# Appendix: Statistical error of the ballistic ratio from carrier counting

## A.1 Definitions

Carriers are injected at the top of the source barrier of a transistor with flux $F$ per unit width. They move independently in a fixed potential. Each one either returns over the barrier top and is absorbed by the source, with probability $r$, or is absorbed by the drain. We take $0<r<1$ and assume that the drain injects no carriers.

The injected and returning populations are assumed to have the same mean speed $v$ along the channel at the barrier top. With $e$ the elementary charge, the magnitude of the current per unit width is $J=eF(1-r)$ and the sheet density at the barrier top is $n=F(1+r)/v$. A channel without backscattering, at the same $n$ and $v$, carries the current $env$. The ballistic ratio is therefore

$$B=\frac{J}{env}=\frac{1-r}{1+r}. \tag{A1}$$

A Monte Carlo run injects a fixed number $N$ of carriers and follows each until it is absorbed. If $K$ of them return, the estimates are

$$\hat r=\frac{K}{N},\qquad \hat B=\frac{1-\hat r}{1+\hat r}=\frac{N-K}{N+K}. \tag{A2}$$

Angle brackets denote averages over repeated runs, and $\sigma_N$ is the standard deviation of $\hat B$. The relative standard error is defined as $\sigma_N/B$, with the true $B$ in the denominator.

## A.2 Two sites and two outcomes

The smallest channel that allows repeated scattering has two scattering sites and two directions of motion. At each encounter a site reverses the carrier with probability $p$ and lets it pass with probability $1-p$, where $0<p<1$. The motion is classical, so the probabilities of paths add.

A carrier returns if it is reflected at once by the first site. It also returns if it passes that site, is reflected by the second, makes $m\ge 0$ further round trips of probability $p^2$ each, and passes the first site again. Hence

$$r=p+p(1-p)^2\sum_{m=0}^{\infty}p^{2m}=\frac{2p}{1+p},\qquad B=\frac{1-p}{1+3p}. \tag{A3}$$

The paths to the drain have total probability $(1-p)^2\sum_m p^{2m}=(1-p)/(1+p)=1-r$, so the carrier is absorbed with probability one.

Let $x=1$ for a carrier that returns and $x=0$ for one that does not. The carrier contributes $1-x$ to the net flux and $1+x$ to the number of crossings of the barrier top, which measures the density. The difference between the relative fluctuations of these two contributions is

$$u=\frac{1-x}{1-r}-\frac{1+x}{1+r}=-\frac{2(x-r)}{1-r^2}. \tag{A4}$$

It equals $-2/(1+r)$ with probability $r$ and $2r/(1-r^2)$ with probability $1-r$. Summing over the two outcomes gives

$$\langle u\rangle=0,\qquad \langle u^2\rangle=\frac{4r}{(1+r)^2(1-r)}. \tag{A5}$$

The average of $u$ over $N$ independent carriers is $U=-2(\hat r-r)/(1-r^2)$. Its variance is $\langle u^2\rangle/N$, so for every $N$ its standard deviation is

$$\varepsilon_N=\frac{2\sqrt r}{(1+r)\sqrt{(1-r)N}}. \tag{A6}$$

Subtracting (A1) from (A2) connects $U$ with the error of the estimate:

$$\frac{\hat B-B}{B}=U\,\frac{1+r}{1+\hat r}. \tag{A7}$$

Thus $U$ is the part of the relative error that is linear in $\hat r-r$, and (A6) is exactly its standard deviation. The difference between $\sigma_N/B$ and $\varepsilon_N$ comes from the last factor in (A7).

## A.3 Solution for a finite number of carriers

The count $K$ is binomial, so the moments of the estimate are

$$\langle\hat B^m\rangle=\sum_{k=0}^{N}\binom Nk r^k(1-r)^{N-k}\left(\frac{N-k}{N+k}\right)^m. \tag{A8}$$

For one carrier, $\hat B$ is 1 or 0, and

$$\langle\hat B\rangle=1-r,\qquad \sigma_1^2=r(1-r),\qquad \frac{\sigma_1/B}{\varepsilon_1}=\frac{(1+r)^2}{2}. \tag{A9}$$

For two carriers, $\hat B$ takes the values $1$, $1/3$ and $0$ with probabilities $(1-r)^2$, $2r(1-r)$ and $r^2$. This gives

$$\langle\hat B\rangle=\frac{(1-r)(3-r)}{3},\qquad \sigma_2^2=\frac{r(1-r)(8-7r+r^2)}{9}. \tag{A10}$$

For arbitrary $N$, write $\hat B=2w-1$ with $w=1/(1+K/N)$. For $m=1,2$ one has $w^m=\int_0^\infty s^{m-1}e^{-s(1+K/N)}\,ds$. Averaging under the integral with the binomial theorem yields

$$M_m=\langle w^m\rangle=\int_0^\infty s^{m-1}e^{-s}\left(1-r+re^{-s/N}\right)^N ds, \tag{A11}$$

from which $\langle\hat B\rangle=2M_1-1$ and $\sigma_N=2\sqrt{M_2-M_1^2}$.

## A.4 Comparison with the general statement

The site probability $p$ enters (A4)–(A11) through $r$ alone, because the distribution of a variable with the two values 0 and 1 is fixed by its mean. These equations therefore hold for any channel that meets the premises of Section A.1, with any number of scattering events, provided that every carrier is drawn independently from the same injection distribution.

To obtain the limit of large $N$ at fixed $r$, put $y=(\hat r-r)/(1+r)$. Equation (A7) becomes

$$\frac{\hat B-B}{B}=-\frac{2}{1-r}\,f,\qquad f=\frac{y}{1+y}. \tag{A12}$$

The binomial central moments give $\langle y\rangle=0$ and

$$\langle y^2\rangle=\frac{r(1-r)}{(1+r)^2N},\qquad \langle y^3\rangle=\frac{r(1-r)(1-2r)}{(1+r)^3N^2},\qquad \langle y^4\rangle=3\langle y^2\rangle^2+O(N^{-3}).$$

The fifth and sixth moments are $O(N^{-3})$, since the $j$th cumulant of an average scales as $N^{1-j}$.

Now expand $f=y-y^2+y^3-\dots$ and $f^2=y^2-2y^3+3y^4-4y^5+\dots$. Since $1/2\le 1+y\le 2$ for every outcome, the remainders are bounded by constants times $y^4$ and $y^6$ respectively. Averaging gives $\langle f\rangle=-\langle y^2\rangle+O(N^{-2})$ and

$$\langle f^2\rangle-\langle f\rangle^2=\langle y^2\rangle-2\langle y^3\rangle+8\langle y^2\rangle^2+O(N^{-3}).$$

Inserting the moments gives the relative standard error and the relative bias:

$$\frac{\sigma_N}{B}=\varepsilon_N\left[1+\frac{\kappa}{N}+O(N^{-2})\right],\qquad \kappa=\frac{5r-1-2r^2}{(1+r)^2}, \tag{A13}$$

$$\frac{\langle\hat B\rangle-B}{B}=\frac{2r}{(1+r)^2N}+O(N^{-2}). \tag{A14}$$

The two-outcome result (A6) is therefore the leading relative standard error of $\hat B$ in any such channel. It falls as $N^{-1/2}$, while the bias falls as $N^{-1}$.

## A.5 Numerical example

We represent a MoS₂ transistor simulation by a model channel with an assumed return probability $r$ = 0.8 and a run of $N$ = 50000 carriers. No material property enters, and the results are those of the model. Inverting (A3) gives $p=r/(2-r)$ = 0.667, and the ballistic ratio is $B$ = 0.1111.

The table compares the finite-$N$ solutions (A8)–(A10) with (A6) for short runs at this $r$.

| $N$ | $\langle\hat B\rangle$ | $\sigma_N/B$ | $\varepsilon_N$ | $\sigma_N/(B\varepsilon_N)$ |
|---|---|---|---|---|
| 1 | 0.2000 | 3.600 | 2.222 | 1.6200 |
| 2 | 0.1467 | 2.092 | 1.571 | 1.3315 |
| 10 | 0.1169 | 0.7420 | 0.7027 | 1.0559 |
| 100 | 0.1117 | 0.2234 | 0.2222 | 1.0053 |

In each row the leading formula underestimates the error, and the last column decreases toward 1. At $N$ = 100, its excess over 1 multiplied by $N$ is 0.534, to be compared with the limiting value $\kappa$ = 0.531 from (A13).

The comparison of the finite-$N$ solutions with (A6) extends to other return probabilities: the figure shows $\sigma_N/(B\varepsilon_N)$ against $r$ for the four run lengths of the table, with the model value $r$ = 0.8 marked. The leading formula underestimates the error at large $r$ but overestimates it at small $r$, and for large $N$ the crossover lies at the zero of $\kappa$, $r$ = 0.219. The curves flatten toward 1 as $N$ grows, and at $N$ = 100 the formula is accurate to about one percent or better over the whole range.

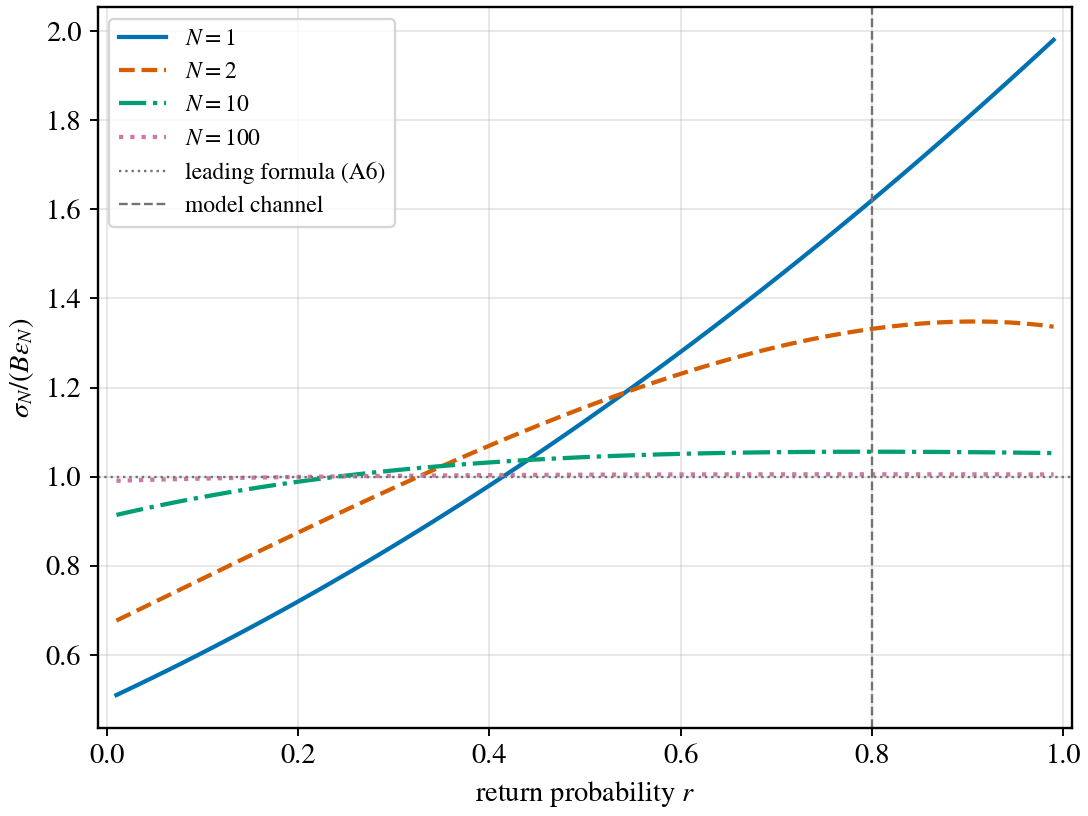

For the full run, (A6) gives $\varepsilon_N$ = 0.994 %, and the integrals (A11) give $\sigma_N/B$ = 0.994 %. The absolute standard error is 0.00110. The correction $\kappa/N$ in (A13) is 1.06 × 10⁻⁵. The relative bias (A14) is 9.88 × 10⁻⁶, about a thousandth of the relative standard error.

The flux and density counts have the relative standard errors

$$\varepsilon_J=\sqrt{\frac{r}{(1-r)N}},\qquad \varepsilon_n=\frac{1}{1+r}\sqrt{\frac{r(1-r)}{N}},$$

which here are 0.894 % and 0.0994 %. Each additional return lowers the first count by one and raises the second by one. The two fluctuations are thus perfectly anticorrelated, and in the ratio they add linearly: $\varepsilon_N=\varepsilon_J+\varepsilon_n$.

Solving (A6) for $N$ gives the run length at which the leading relative standard error reaches a target $\varepsilon_*$:

$$N_*=\frac{4r}{(1+r)^2(1-r)\,\varepsilon_*^2}. \tag{A15}$$

For the model channel, a target of 0.1 % requires 4.94 × 10⁶ carriers.